\section*{Work and best built-in volume ratio of a scroll or screw pump}

\subsection*{The result and its conventions}

The scroll or screw pump modelled here encloses a pocket of gas at the inlet, shrinks it if the pump has internal compression, and opens it to the exhaust at a volume fixed by the geometry of the rotors and the exhaust port. Let $V_1$ be the pocket volume when the inlet closes and $V_2$ the volume when the exhaust opens. The built-in volume ratio is
\begin{equation}
r=\frac{V_1}{V_2}\ge 1 .
\end{equation}
The inlet pressure is $p_1$ and the exhaust pressure is $p_2\ge p_1$, both absolute and both constant during a cycle. The ratio of heat capacities is $g=C_p/C_V>1$. Work $W$ is counted positive when the moving walls do work on the gas, and $w=W/V_1$ is the work per intake volume. Since $1~\mathrm{kPa}=1~\mathrm{kJ/m^3}$, $w$ can be quoted as a pressure.

For isentropic compression inside the closed pocket, followed by pressure equalisation with the exhaust at fixed volume, the result is
\begin{equation}
w=\frac{p_2}{r}-p_1+p_1\,\frac{r^{\,g-1}-1}{g-1}.
\label{eq:w}
\end{equation}
For given pressures with $p_1>0$ it is least at
\begin{equation}
r_*=\left(\frac{p_2}{p_1}\right)^{1/g}.
\label{eq:ropt}
\end{equation}
Let $S$ be the displacement rate, that is, the intake volume enclosed per unit time. The mean power given to the gas is $P=Sw$, and at fixed $r$ and $p_2$
\begin{equation}
P\to \frac{S\,p_2}{r}\qquad\mathrm{as}\qquad p_1\to 0 .
\label{eq:limit}
\end{equation}

Both derivations below use the same pocket cycle:
\begin{enumerate}
\item Intake: the pocket grows from zero volume to $V_1$ while open to the inlet at $p_1$.
\item Internal compression: the closed pocket shrinks from $V_1$ to $V_2$ and reaches a pressure $p_i$.
\item Equalisation: the pocket opens to the exhaust, and its pressure goes from $p_i$ to $p_2$ while its volume stays $V_2$.
\item Discharge: the pocket shrinks from $V_2$ to zero volume at $p_2$.
\end{enumerate}
If $p_i<p_2$, exhaust gas flows back into the pocket in step 3. If $p_i>p_2$, pocket gas rushes out. There is no leakage between pockets, and no gas remains in the pocket after discharge.

\subsection*{Route one: work of the moving walls}

This route follows the pressure on the walls. When the pocket volume changes by $dV$ at pressure $p$, the walls do the work $-p\,dV$ on the gas. The work of the cycle is the sum over the four steps.

\paragraph{Intake.} The volume grows by $V_1$ at constant pressure $p_1$, so the gas pushes the walls and
\begin{equation}
W_1=-p_1V_1 .
\end{equation}

\paragraph{Internal compression.} For a reversible adiabatic change of an ideal gas with constant heat capacities, Poisson's law gives
\begin{equation}
p(V)=p_1\left(\frac{V_1}{V}\right)^{g}.
\label{eq:poisson}
\end{equation}
The wall work is therefore
\begin{equation}
W_2=\int_{V_2}^{V_1}p_1\left(\frac{V_1}{V}\right)^{g}dV .
\end{equation}
With $x=V/V_1$ the limits become $1/r$ and 1, and
\begin{equation}
W_2=p_1V_1\int_{1/r}^{1}x^{-g}\,dx
=p_1V_1\,\frac{r^{\,g-1}-1}{g-1}.
\end{equation}
At the end of this step the pocket pressure is $p_i=p_1r^{\,g}$.

\paragraph{Equalisation.} The pressure changes while the volume stays fixed. The walls do not move against the gas, so
\begin{equation}
W_3=0 .
\end{equation}
This holds for flow in either direction through the exhaust port.

\paragraph{Discharge.} The walls sweep the volume $V_2=V_1/r$ against the constant pressure $p_2$:
\begin{equation}
W_4=p_2V_2=\frac{p_2V_1}{r}.
\end{equation}

\paragraph{Sum.} Adding the four contributions and dividing by $V_1$ gives
\begin{equation}
w=-p_1+p_1\,\frac{r^{\,g-1}-1}{g-1}+\frac{p_2}{r},
\end{equation}
which is equation (\ref{eq:w}).

\paragraph{Best ratio.} Differentiating at fixed pressures,
\begin{equation}
\frac{dw}{dr}=-\frac{p_2}{r^2}+p_1r^{\,g-2}
=\frac{p_1r^{\,g}-p_2}{r^2}.
\label{eq:slope}
\end{equation}
The numerator increases with $r$ and vanishes once, at $p_1r^{\,g}=p_2$. The work falls with $r$ before this point and rises after it. The point is therefore the global minimum, which proves equation (\ref{eq:ropt}). Because $p_2\ge p_1$, it satisfies $r_*\ge1$.

Equation (\ref{eq:slope}) also has a mechanical reading. The numerator is $p_i-p_2$. Suppose the port is moved so that the pocket opens at a slightly smaller volume. The last slice of volume is then swept at the internal pressure $p_i$ instead of the exhaust pressure $p_2$. This saves work while $p_i<p_2$ and costs work once $p_i>p_2$. At the best ratio the two pressures agree when the port opens.

\paragraph{Low inlet pressure.} At fixed $r$, both $W_1$ and $W_2$ are proportional to $p_1$ and vanish as $p_1\to0$. The discharge work $p_2V_1/r$ remains. Multiplying the work per intake volume by $S$ gives equation (\ref{eq:limit}).

\subsection*{Route two: energy carried by the gas}

This route does not integrate the wall pressure. It counts the energy entering and leaving the pocket over a complete cycle. The pocket has zero volume at the start and at the end, so it stores no gas energy from one cycle to the next. No heat passes through the walls.

Let $H_{\mathrm{in}}$ be the enthalpy brought in during intake, $H_{\mathrm b}$ the net enthalpy entering through the exhaust port during equalisation, and $H_{\mathrm d}$ the enthalpy leaving during discharge. The kinetic energy of the gas crossing the port during equalisation is included in $H_{\mathrm b}$. If gas leaves during equalisation, $H_{\mathrm b}$ is negative. The first law for the whole cycle is
\begin{equation}
W+H_{\mathrm{in}}+H_{\mathrm b}=H_{\mathrm d}.
\label{eq:balance}
\end{equation}

For an ideal gas with constant heat capacities, and with the zero of energy placed at zero temperature, gas filling a volume $V$ at uniform pressure $p$ has
\begin{equation}
U=\frac{pV}{g-1},\qquad H=U+pV=\frac{g\,pV}{g-1}.
\label{eq:UH}
\end{equation}
These forms contain no temperature. They hold even if fresh backflow and compressed gas in the pocket have different temperatures, provided the pressure is uniform.

\paragraph{Intake and discharge.} The gas enters at constant pressure $p_1$ without heat exchange, with its kinetic energy left out. Its total enthalpy is that of the filled pocket:
\begin{equation}
H_{\mathrm{in}}=\frac{g\,p_1V_1}{g-1}.
\end{equation}
The same argument at constant pressure $p_2$ gives, for discharge,
\begin{equation}
H_{\mathrm d}=\frac{g\,p_2V_2}{g-1}.
\end{equation}

\paragraph{State before the port opens.} The entropy of the enclosed gas is the same at both ends of the compression. For a fixed amount $n$ of ideal gas,
\begin{equation}
0=\Delta\mathcal S=nC_V\ln\frac{p_i}{p_1}+nC_p\ln\frac{V_2}{V_1},
\end{equation}
where $C_V$ and $C_p$ are molar heat capacities. Dividing by $nC_V$ gives $\ln(p_i/p_1)=g\ln r$, hence
\begin{equation}
p_i=p_1r^{\,g}.
\end{equation}

\paragraph{Equalisation.} The volume is fixed, so no wall work enters the energy balance of this step. The net enthalpy entering through the port equals the rise in internal energy between the two states of rest:
\begin{equation}
H_{\mathrm b}=\frac{(p_2-p_i)V_2}{g-1}
=\frac{(p_2-p_1r^{\,g})V_1}{(g-1)r}.
\label{eq:hb}
\end{equation}
The temperature of the exhaust gas does not appear. Hotter backflow brings more enthalpy per mole, but correspondingly fewer moles enter before the pressure reaches $p_2$.

\paragraph{Work.} Solving equation (\ref{eq:balance}) for $W$ and dividing by $V_1$,
\begin{equation}
w=\frac{g\,p_2}{(g-1)r}
-\frac{p_2-p_1r^{\,g}}{(g-1)r}
-\frac{g\,p_1}{g-1}.
\end{equation}
The two terms in $p_2$ combine to $p_2/r$. What remains is
\begin{equation}
w=\frac{p_2}{r}+\frac{p_1r^{\,g-1}}{g-1}-\frac{g\,p_1}{g-1}.
\label{eq:compact}
\end{equation}
Writing $g/(g-1)=1+1/(g-1)$ in the last term turns this into equation (\ref{eq:w}).

\paragraph{Best ratio without differentiation.} Define
\begin{equation}
A=\frac{p_2}{r},\qquad B=p_1r^{\,g-1}.
\end{equation}
Equation (\ref{eq:compact}) becomes
\begin{equation}
w=\frac{g}{g-1}\left[\frac{g-1}{g}A+\frac1gB-p_1\right].
\end{equation}
The weights $(g-1)/g$ and $1/g$ are positive and add up to 1. The weighted inequality between arithmetic and geometric means then gives
\begin{equation}
\frac{g-1}{g}A+\frac1gB\ \ge\ A^{(g-1)/g}B^{1/g}
=p_2^{(g-1)/g}\,p_1^{1/g}.
\end{equation}
The powers of $r$ have cancelled on the right, so this is a lower bound for every $r$. Equality requires $A=B$, which means $r^{\,g}=p_2/p_1$. This is equation (\ref{eq:ropt}) again, and the least work is
\begin{equation}
w_{\min}=\frac{g}{g-1}\,p_1\left[\left(\frac{p_2}{p_1}\right)^{(g-1)/g}-1\right].
\label{eq:wmin}
\end{equation}

\paragraph{Low inlet pressure.} As $p_1\to0$ at fixed $r$, the inlet brings no enthalpy and the pocket is empty when it opens. Backflow then brings in $p_2V_2/(g-1)$, while discharge carries out $g\,p_2V_2/(g-1)$. The difference is $p_2V_2=p_2V_1/r$. The pump spends this work on expelling gas that has just flowed in from the exhaust, and the power again tends to $Sp_2/r$.

\subsection*{What each route assumes}

Both routes assume constant inlet and exhaust pressures, no leakage, no residual gas, and equalisation at fixed volume. Both describe work on the gas; bearing and seal friction are outside $W$.

Route one further assumes that the pressure on the moving walls is uniform at each instant, and that it follows equation (\ref{eq:poisson}) during internal compression. It needs no energy balance for the backflow and no gas temperature. Heat exchange during equalisation or discharge leaves its result unchanged, provided the pressure still reaches $p_2$ at volume $V_2$ and stays there during discharge.

The same integration covers other compression laws. If wall cooling keeps an ideal gas at constant temperature during compression, then $p=p_1V_1/V$ and
\begin{equation}
w_T=\frac{p_2}{r}-p_1+p_1\ln r .
\end{equation}
Its derivative is $(p_1r-p_2)/r^2$, so the best ratio becomes $p_2/p_1$.

Route two assumes an ideal gas with constant heat capacities throughout the cycle, no heat exchange, equal entropy at the two ends of compression, and uniform pressure at the end states. It leaves out kinetic energy during intake and discharge and in the pocket before and after equalisation. It needs no record of wall pressure during compression.

One of its premises can be relaxed. Let heat $Q$ leave the gas during equalisation. The right-hand side of equation (\ref{eq:hb}) then equals $H_{\mathrm b}-Q$. The cycle balance becomes $W+H_{\mathrm{in}}+H_{\mathrm b}-Q=H_{\mathrm d}$ and contains the same combination. The work is unchanged, in agreement with route one.

\subsection*{A scroll pump of volume ratio 3 handling nitrogen}

Take a model scroll pump with $r=$ 3, exhaust pressure 100 kPa and displacement rate 0.01 m$^3$/s. Nitrogen is represented by an ideal gas with an assumed heat capacity ratio $g=$ 1.4. The numbers below belong to this model.

The internal pressure matches the exhaust when $p_1=p_2/r^{\,g}$, which is 21.5 kPa. Below this inlet pressure the pocket opens underfilled and exhaust gas flows back. Above it, the gas is compressed beyond the exhaust pressure.

The table compares the work at the built-in ratio with the least work available if the ratio could be chosen afresh for each inlet pressure.

\begin{center}
\begin{tabular}{cccc}
\hline
$p_1$ (kPa) & $w$ at $r=$ 3 (kPa) & $r_*$ & $w_{\min}$ (kPa)\\
\hline
1 & 33.7 & 26.8 & 9.55\\
10 & 37.1 & 5.18 & 32.6\\
50 & 52.3 & 1.64 & 38.3\\
\hline
\end{tabular}
\end{center}

The first two rows lie below the matching pressure and call for a larger ratio. The last row lies above it and calls for a smaller one.

The line for the built-in ratio touches the curve of least work at a single point, the matching pressure of 21.5 kPa, and lies above it on both sides. Plotted against inlet pressure are $w$ at $r=$ 3 and $w_{\min}$, both for $p_2=$ 100 kPa and $g=$ 1.4.

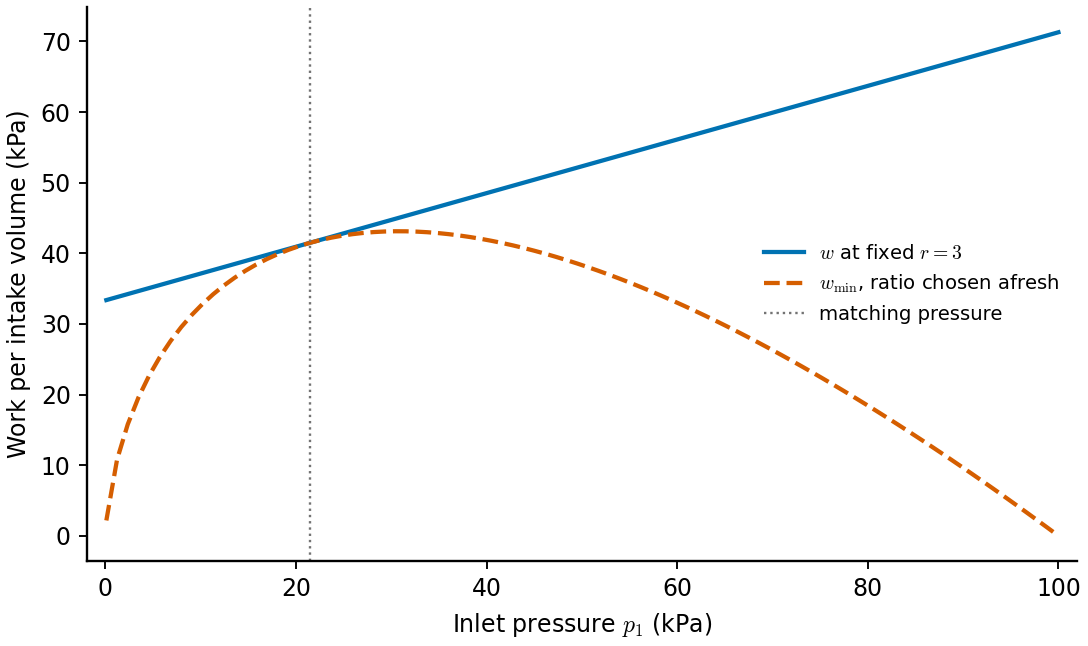

To see how power varies during pump-down, collect the terms in $p_1$:
\begin{equation}
P=S\left[\frac{p_2}{r}+p_1\,\frac{r^{\,g-1}-g}{g-1}\right].
\label{eq:linear}
\end{equation}
At fixed $r$ the power is a straight line in inlet pressure. Its slope vanishes at
\begin{equation}
r_0=g^{1/(g-1)},
\end{equation}
which is 2.32 for the assumed $g$. The scroll ratio exceeds $r_0$, so its gas power falls as the chamber is pumped down.

At $p_1=p_2$ the model power is 713 W. In the limit $p_1\to0$ it is 333 W. The ratio of the two is 2.14. A drive sized from the low-pressure limit alone would therefore be undersized for the gas work at the start of pump-down.

At an inlet pressure of 1 kPa, equation (\ref{eq:linear}) lies 1.14 percent above the low-pressure limit. A pump with the same displacement rate but no internal compression, $r=1$, would need 1000 W in that limit. The built-in ratio divides this power by 3.

The choice of ratio is thus a choice of operating range. A larger $r$ lowers the power at low inlet pressure in proportion to $1/r$. It also lowers the matching pressure $p_2/r^{\,g}$, so overcompression begins at a lower inlet pressure. For a pump that works at one steady inlet pressure, equation (\ref{eq:ropt}) sets the ratio for least gas work. For a pump that must also start from exhaust pressure, equation (\ref{eq:linear}) gives the gas power at both ends of the range.